## How fast can alternating chlorination and ion bombardment etch if the steps become very short?

> I am modelling a two-step etch of GaN: chlorination modifies the surface, then ion bombardment removes the modified layer. Both steps are first order, with times $t_A$ (modification) and $t_B$ (removal), and a complete cycle removes a layer of depth $D$. What happens to the etch rate if I make both steps very short and keep their duty fractions $f$ and $1-f$ fixed? Which $f$ is best, and how much do I lose against running chlorination and bombardment simultaneously?

## Answer

In the limit of short steps the rate is

$$R_0(f)=\frac{D}{t_A/f+t_B/(1-f)} .$$

Its maximum over $f$ is $D/(\sqrt{t_A}+\sqrt{t_B})^2$. This is at least half, and less than the whole, of the simultaneous rate $D/(t_A+t_B)$. The derivation follows.

### Premises

Let $\theta$ be the fraction of surface sites that are modified, so $0\le\theta\le1$.

1. While chlorination is on alone, $\dfrac{d\theta}{dt}=\dfrac{1-\theta}{t_A}$.
2. While bombardment is on alone, $\dfrac{d\theta}{dt}=-\dfrac{\theta}{t_B}$. Each removed site loses the depth $D$ and leaves an unmodified site behind, so the mean surface recedes at the rate $D\theta/t_B$.
3. Unmodified sites are not removed, and chlorination alone removes nothing.
4. The cycle has period $T$. Chlorination lasts $fT$ and bombardment $(1-f)T$, with $0<f<1$, sharp switching and no purge time.
5. With both exposures on, their two terms add with unchanged $t_A$ and $t_B$. This is the meaning of "no extra synergy".

The etch rate $R$ is the depth removed per cycle divided by $T$, after the coverage has become periodic.

### Step 1: the periodic coverage

Define the dimensionless step lengths

$$x=\frac{fT}{t_A},\qquad y=\frac{(1-f)T}{t_B}.$$

Let $\theta_0$ be the coverage at the start of chlorination and $\theta_1$ the coverage at its end. By premise 1 the unmodified fraction $1-\theta$ decays exponentially, so

$$\theta_1=1-(1-\theta_0)e^{-x}.$$

By premise 2 the coverage then decays to $\theta_1e^{-y}$. One full cycle therefore maps

$$\theta_0\;\to\;e^{-y}(1-e^{-x})+e^{-(x+y)}\theta_0 .$$

This map is linear with a slope between 0 and 1. It has one fixed point, and the distance from it shrinks by the factor $e^{-(x+y)}$ in each cycle, whatever the initial coverage. Setting the output equal to $\theta_0$ gives

$$\theta_0=\frac{e^{-y}(1-e^{-x})}{1-e^{-(x+y)}},\qquad
\theta_1=\frac{1-e^{-x}}{1-e^{-(x+y)}} .$$

### Step 2: the depth per cycle

Integrating the recession rate over the bombardment step gives the depth per cycle

$$G=\int_0^{(1-f)T}\frac{D\,\theta_1e^{-t/t_B}}{t_B}\,dt
=D\,\theta_1(1-e^{-y})
=D\,\frac{(1-e^{-x})(1-e^{-y})}{1-e^{-(x+y)}} .$$

The reciprocal is simpler. Write $p=1-e^{-x}$ and $q=1-e^{-y}$. Then $1-e^{-(x+y)}=1-(1-p)(1-q)=p+q-pq$, and hence

$$\frac{D}{G}=\frac1p+\frac1q-1 .$$

Since $1/(1-e^{-x})=\tfrac12[1+\coth(x/2)]$, and likewise for $y$, the constants cancel:

$$\frac{D}{G}=\frac12\left[\coth\frac x2+\coth\frac y2\right].$$

Now multiply by $T$ and use $T=t_Ax/f$ in the first term and $T=t_By/(1-f)$ in the second. With $h(u)=u\coth u$,

$$\boxed{\;\frac{D}{R}=\frac{t_A}{f}\,h\!\left(\frac x2\right)+\frac{t_B}{1-f}\,h\!\left(\frac y2\right)\;}$$

This holds for every period $T>0$ under the premises.

### Step 3: the fast-cycling limit

As $T\to0$ at fixed $f$, both $x$ and $y$ go to zero. Because $\tanh u/u\to1$, also $h(u)=u/\tanh u\to1$. Therefore

$$R\;\to\;R_0(f)=\frac{D}{t_A/f+t_B/(1-f)} .$$

The depth per cycle, $G=RT$, goes to zero in this limit, while the rate stays finite.

### Step 4: longer periods are slower

The partial-fraction expansion of the hyperbolic cotangent is

$$h(u)=1+2\sum_{n=1}^{\infty}\frac{u^2}{u^2+n^2\pi^2}.$$

Each term of the sum increases with $u>0$, so $h$ increases too. Lengthening $T$ at fixed $f$ thus raises both terms of $D/R$ and lowers $R$. Hence $R<R_0(f)$ for every finite period, and $R_0(f)$ is the least upper bound of the rate at that $f$.

The same expansion gives a sufficient condition for the period to be short enough. Dropping $u^2$ from the denominators enlarges each term, and $\sum 1/n^2=\pi^2/6$, so

$$1<h(u)<1+\frac{u^2}{3}.$$

Inserting $u=x/2$ and $u=y/2$ in the boxed formula gives

$$\frac DR<\frac{D}{R_0}+\frac{T^2}{12}\left(\frac f{t_A}+\frac{1-f}{t_B}\right).$$

Dividing by

$$\frac D{R_0}=\frac{t_A}{f}+\frac{t_B}{1-f}=\frac{t_At_B}{f(1-f)}\left(\frac f{t_A}+\frac{1-f}{t_B}\right)$$

cancels the bracket:

$$0<\frac{R_0}{R}-1<\frac{f(1-f)\,T^2}{12\,t_At_B}.$$

The fast limit is therefore reached when $T^2$ is small compared with $12\,t_At_B/[f(1-f)]$.

### Step 5: the best duty fraction

Maximising $R_0$ means minimising its denominator divided by $D$. Completing the square gives

$$\frac{t_A}{f}+\frac{t_B}{1-f}
=\left(\sqrt{t_A}+\sqrt{t_B}\right)^2
+\frac{\left[(1-f)\sqrt{t_A}-f\sqrt{t_B}\right]^2}{f(1-f)} .$$

To verify this, multiply by $f(1-f)$. The left side becomes $(1-f)t_A+ft_B$. On the right, the coefficient of $t_A$ is $f(1-f)+(1-f)^2=1-f$, that of $t_B$ is $f(1-f)+f^2=f$, and the terms in $\sqrt{t_At_B}$ cancel.

The last term is non-negative and vanishes at one value of $f$:

$$f^*=\frac{\sqrt{t_A}}{\sqrt{t_A}+\sqrt{t_B}}=\frac{1}{1+\sqrt{t_B/t_A}},\qquad
R_0^*=\frac{D}{(\sqrt{t_A}+\sqrt{t_B})^2}.$$

The slower process gets the larger share of the period, in proportion to the square root of its time. By step 4, no cycle of finite period reaches $R_0^*$, whatever its duty fraction.

### Step 6: simultaneous exposure

With both exposures on, premise 5 gives

$$\frac{d\theta}{dt}=\frac{1-\theta}{t_A}-\frac{\theta}{t_B}.$$

The steady coverage is $\theta=t_B/(t_A+t_B)$, and the recession rate $D\theta/t_B$ becomes

$$R_{\rm sim}=\frac{D}{t_A+t_B}.$$

Comparison with step 3 shows what fast cycling does: it etches like simultaneous exposure with the times stretched to $t_A/f$ and $t_B/(1-f)$. Each process loses the part of the period in which it is switched off.

### Step 7: the bound

The ratio of the two rates is

$$\rho=\frac{R_0^*}{R_{\rm sim}}=\frac{t_A+t_B}{(\sqrt{t_A}+\sqrt{t_B})^2}
=\frac12+\frac{(\sqrt{t_A}-\sqrt{t_B})^2}{2(\sqrt{t_A}+\sqrt{t_B})^2}.$$

The second term is non-negative, so $\rho\ge\tfrac12$, with equality if and only if $t_A=t_B$. The denominator of $\rho$ exceeds its numerator by $2\sqrt{t_At_B}>0$, so $\rho<1$. Together,

$$\boxed{\;\tfrac12R_{\rm sim}\;\le\;R_0^*\;<\;R_{\rm sim}\;}$$

There is a short way to see the lower bound. At $f=\tfrac12$ both times double, so $R_0(\tfrac12)=\tfrac12R_{\rm sim}$ for any $t_A$ and $t_B$. The best duty fraction cannot do worse than this choice.

The factor of one half belongs to the optimised fast limit. It is no lower bound for an arbitrary cycle: $R_0(f)$ goes to zero as $f\to0$ or $f\to1$, and at fixed $f$ the rate $R=G/T<D/T$ goes to zero for long periods.

### Numerical illustration

Take a model GaN surface under alternating chlorination and ion bombardment. Its parameters are assumed: $t_A$ = 0.4 s, $t_B$ = 1.6 s and $D$ = 0.3 nm. The results belong to this model and are not measured properties of GaN.

The best duty fraction for chlorination is $f^*$ = 0.333. The limiting rates are

- fast cycling at $f^*$: $R_0^*$ = 0.0833 nm/s,
- simultaneous exposure: $R_{\rm sim}$ = 0.150 nm/s.

Their ratio is $\rho$ = 0.556, which lies between one half and one. The boxed formula of step 2 gives the rates at finite periods, all with $f=f^*$:

| Period $T$ (s) | Depth per cycle $G$ (nm) | Rate $R$ (nm/s) | $R/R_{\rm sim}$ |
|---|---|---|---|
| 0.3 | 0.0249 | 0.0831 | 0.554 |
| 3 | 0.201 | 0.0671 | 0.447 |
| 12 | 0.298 | 0.0248 | 0.166 |

For the shortest period, step 4 guarantees that $R_0^*/R$ exceeds one by less than 0.27 percent. For the longest, the depth per cycle is close to the full layer depth $D$, but the rate has fallen below half of the simultaneous rate. In this model, shortening the cycle from 12 s to 0.3 s raises the etch rate by a factor of 3.35 and lowers the depth removed per cycle by a factor of 11.9.

The plot below shows the etch rate against the period $T$ at the fixed duty fraction $f^*$ = 0.333, with $t_A$ = 0.4 s, $t_B$ = 1.6 s and $D$ = 0.3 nm, together with the rate for simultaneous exposure. As the period is shortened, the alternating rate levels off at $R_0^*$, which lies well below the simultaneous rate. Towards long periods it falls towards zero.

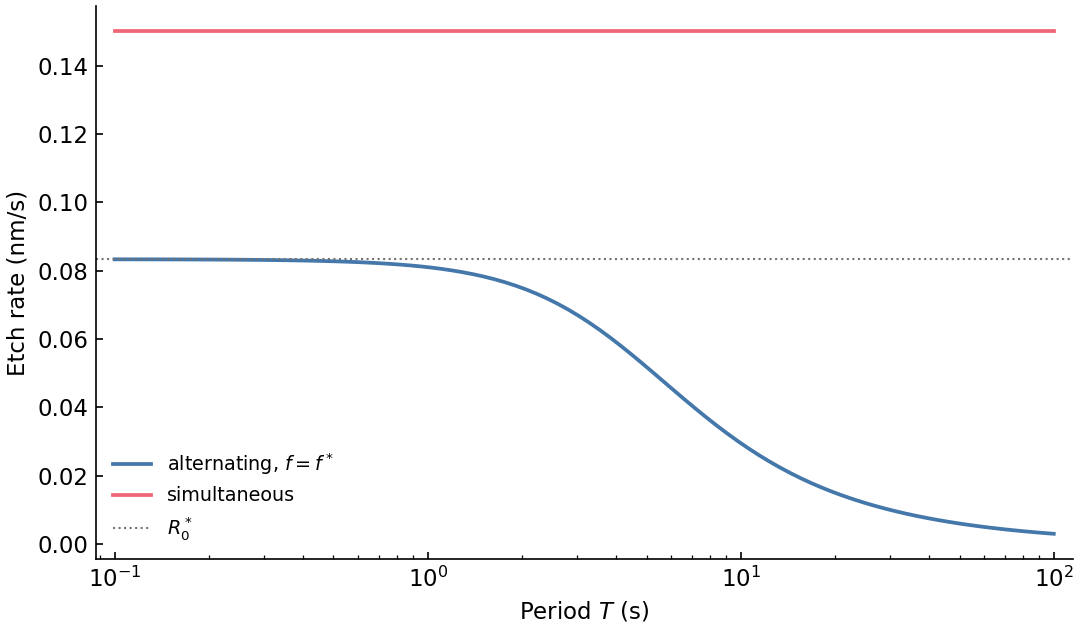

